## Reading a grinder's settings from its marks

**Student:** I have a 300 mm silicon wafer with curved grinding marks, and the log is lost. I want the wheel radius, the speed ratio and the wafer's sense of rotation. All I know is that the wheel turned counterclockwise seen from above the ground face, and that spark-out ran at an integer speed ratio.

**Lecturer:** Then here are readings, made for this exercise and rounded as data are. The angles follow one continuous mark, counterclockwise positive, from an arbitrary zero fixed to the wafer.

| Radius | Angle of the mark |
|---|---|
| $r_1$ = 50 mm | $\phi_1$ = 0.560 rad |
| $r_2$ = 100 mm | $\phi_2$ = 0.775 rad |
| $r_3$ = 140 mm | $\phi_3$ = 0.956 rad |

Each angle has an independent standard error $\sigma$ = 0.001 rad. Along the circle $r_3$, neighbouring marks are $d$ = 110.3 mm apart, with standard error $\sigma_d$ = 0.5 mm. Take the radii as exact.

**Student:** Before I fit anything, what is the model?

**Lecturer:** A flat wafer, and a wheel of radius $R_w$ whose rim passes through the wafer centre. One protruding grit makes the marks, cutting only on its way from centre to edge. In spark-out the infeed is zero, and both speeds are constant. The wheel has angular velocity $\Omega>0$ and the wafer $\omega$, both counted counterclockwise from above. Define $s=\omega/\Omega$, so $s<0$ means opposite senses.

### The curve

**Student:** The grit moves on a circle. Why isn't the mark a circular arc?

**Lecturer:** Because the wafer turns underneath. Put the wafer centre at the origin of the complex plane and the wheel centre at $R_w$. When the wheel has turned by $\theta$ since the grit left the origin, the grit is at

$$z_{\text{lab}}=R_w(1-e^{i\theta})=2R_w\sin\frac{\theta}{2}\;e^{i(\theta/2-\pi/2)}.$$

Meanwhile the wafer has turned by $s\theta$. Its own coordinates therefore carry an extra factor $e^{-is\theta}$:

$$r=2R_w\sin\frac{\theta}{2},\qquad \phi=\phi_0+\frac{\theta}{2}-s\theta .$$

**Student:** Why minus? The wafer's rotation should add to the angle.

**Lecturer:** Hold the grit still in the laboratory and turn the wafer counterclockwise. Seen from the wafer, the grit moves clockwise. That is the minus sign.

Eliminating $\theta$ on the outward half of the circle gives

$$\phi(r)=\phi_0+k\arcsin(rx),\qquad k=1-2s,\quad x=\frac{1}{2R_w}.$$

### The spacing

**Student:** And the next mark?

**Lecturer:** One wheel turn later the grit repeats its laboratory path, but the wafer has advanced by $2\pi s$. The new mark is the old one rotated by $-2\pi s$, so marks from successive turns are $2\pi r|s|$ apart along the circle of radius $r$.

An integer speed ratio means $\Omega/|\omega|=N$, so $|s|=1/N$. After $N$ wheel turns the wafer has made one full turn, and the grit retraces its first mark. There are $N$ equally spaced marks, with neighbours separated by

$$d=\frac{2\pi r}{N}.$$

Longer spark-out adds no new curves in this model.

**Student:** But $|s|=3/8$ would also give eight equally spaced marks. Your spacing can't tell that from $1/8$.

**Lecturer:** Correct: the spacing between neighbours alone cannot. The integer ratio excludes it, since $8/3$ is not an integer. With that premise,

$$N_{\text{obs}}=\frac{2\pi r_3}{d},\qquad \sigma_N=N_{\text{obs}}\frac{\sigma_d}{d}.$$

The numbers are $N_{\text{obs}}$ = 7.98 and $\sigma_N$ = 0.04. The nearest integer is $N$ = 8, and the next nearest lies 27 standard errors away. Once $N$ is identified, the spacing error no longer enters the other results.

### The missing sign

**Student:** The angle grows outward, so the wafer's sense is settled.

**Lecturer:** Check it. The candidates are $k=1-2/N$ for equal senses and $k=1+2/N$ for opposite senses. Both are positive when $N>2$, so both marks lean the same way.

**Student:** Then I'll take the outer and inner readings and solve for the radius.

**Lecturer:** Do it for each candidate. Define

$$\Delta_{ij}(x)=\arcsin(r_ix)-\arcsin(r_jx),\qquad \phi_3-\phi_1=k\,\Delta_{31}(x).$$

The derivative is

$$\Delta'_{ij}(x)=g_i-g_j,\qquad g_i=\frac{r_i}{\sqrt{1-r_i^2x^2}}.$$

Since $g$ increases with $r$, $\Delta_{31}$ increases with $x$, and each $k$ permits at most one radius. Equal senses give $R_w$ = 99.3 mm; opposite senses give $R_w$ = 150.5 mm.

**Student:** Two wheels, and both reach the wafer edge. So the problem has no unique answer.

**Lecturer:** With two angles it has none. The middle reading tests how the curve bends between them. For each candidate form the residual

$$e=(\phi_2-\phi_1)-k\,\Delta_{21}(x).$$

**Student:** You've used the noisy $\phi_1$ twice, and $x$ is noisy too. I won't accept $\sigma$ as the error of $e$.

**Lecturer:** Nor should you. To first order in the reading errors, the equation for $x$ gives

$$k\,\Delta'_{31}\,\delta x=\delta\phi_3-\delta\phi_1 .$$

Insert this into $\delta e$ and write $\lambda=\Delta'_{21}/\Delta'_{31}$:

$$\delta e=\delta\phi_2-(1-\lambda)\,\delta\phi_1-\lambda\,\delta\phi_3 .$$

Each reading now appears once. Independent errors add in squares:

$$\sigma_e=\sigma\sqrt{1+(1-\lambda)^2+\lambda^2}.$$

| Wafer's sense relative to wheel | $e$ (mrad) | $\sigma_e$ (mrad) |
|---|---|---|
| equal, $s=+1/N$ | 10.1 | 1.2 |
| opposite, $s=-1/N$ | 0.3 | 1.2 |

**Student:** The first misses by 8.2 standard errors, and the second agrees within one. So the wafer turned clockwise.

**Lecturer:** Yes, within the model and its stated errors.

Compare the two candidate marks with the three readings, for $N$ = 8 and wheel radii of 99.3 mm for equal senses and 150.5 mm for opposite senses. To make the bending visible, the straight line in $r$ through the inner and outer readings has been subtracted from every angle. Both curves pass through those two readings, but the middle one lies close to the curve for opposite senses and well above the other.

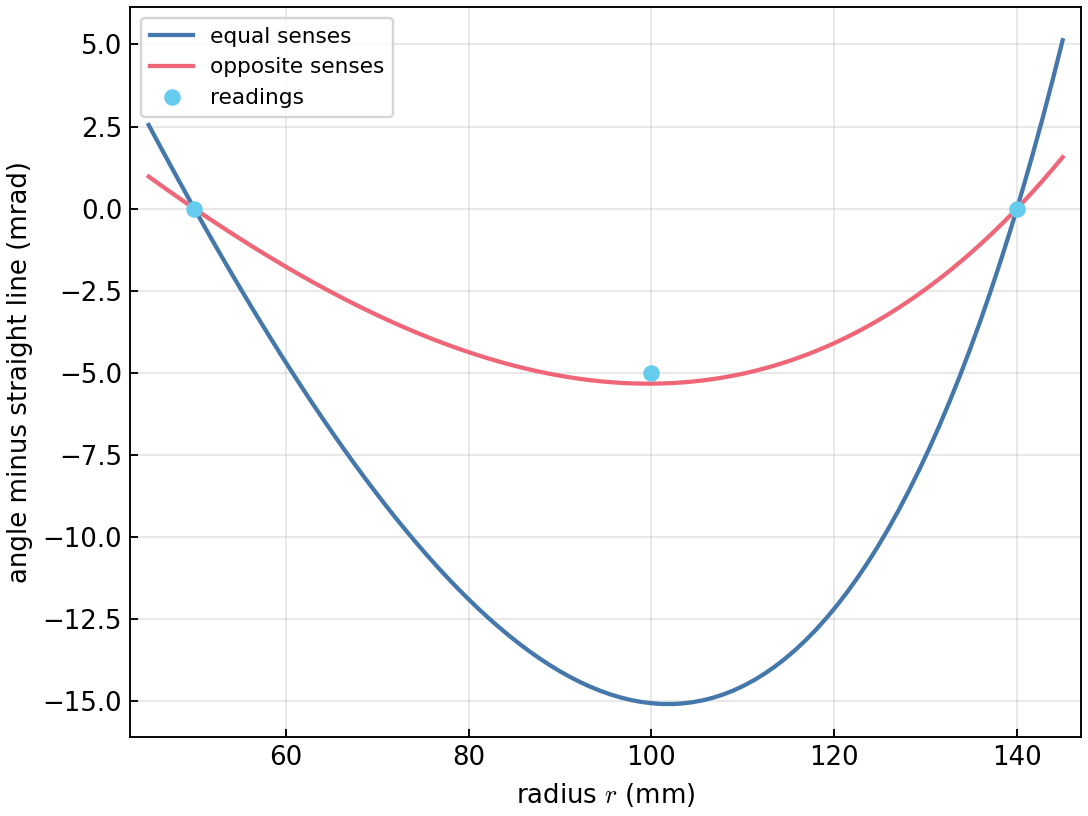

### The error of the radius

**Student:** Then how well do I know the wheel?

**Lecturer:** From $x=1/(2R_w)$ we have $\delta x=-\delta R_w/(2R_w^2)$. Put that into the equation for $\delta x$:

$$\delta R_w=-\frac{2R_w^2}{k\,\Delta'_{31}}(\delta\phi_3-\delta\phi_1),\qquad
\sigma_R=\frac{2\sqrt2\,R_w^2\,\sigma}{k\,\Delta'_{31}} .$$

For opposite senses, $\sigma_R$ = 0.5 mm.

**Student:** Why the minus sign in $\delta R_w$?

**Lecturer:** At fixed $k$, a larger angle between the same two radii requires a larger $x$, hence a smaller wheel.

**Student:** And if I had guessed the wrong sense, would that error bar have warned me?

**Lecturer:** No. It describes scatter in the angles at fixed $k$. The wrong sense shifts the radius by 110 of these standard errors, and with only two angles the wrong wheel fits perfectly. The third angle exposes the mistake.

**Student:** So my reconstructed log reads: wheel-to-wafer speed ratio 8, opposite senses, wheel radius 150.5 ± 0.5 mm.

**Lecturer:** And it predicts something you haven't measured: at the wafer edge, neighbouring marks are 117.8 mm apart along the circumference.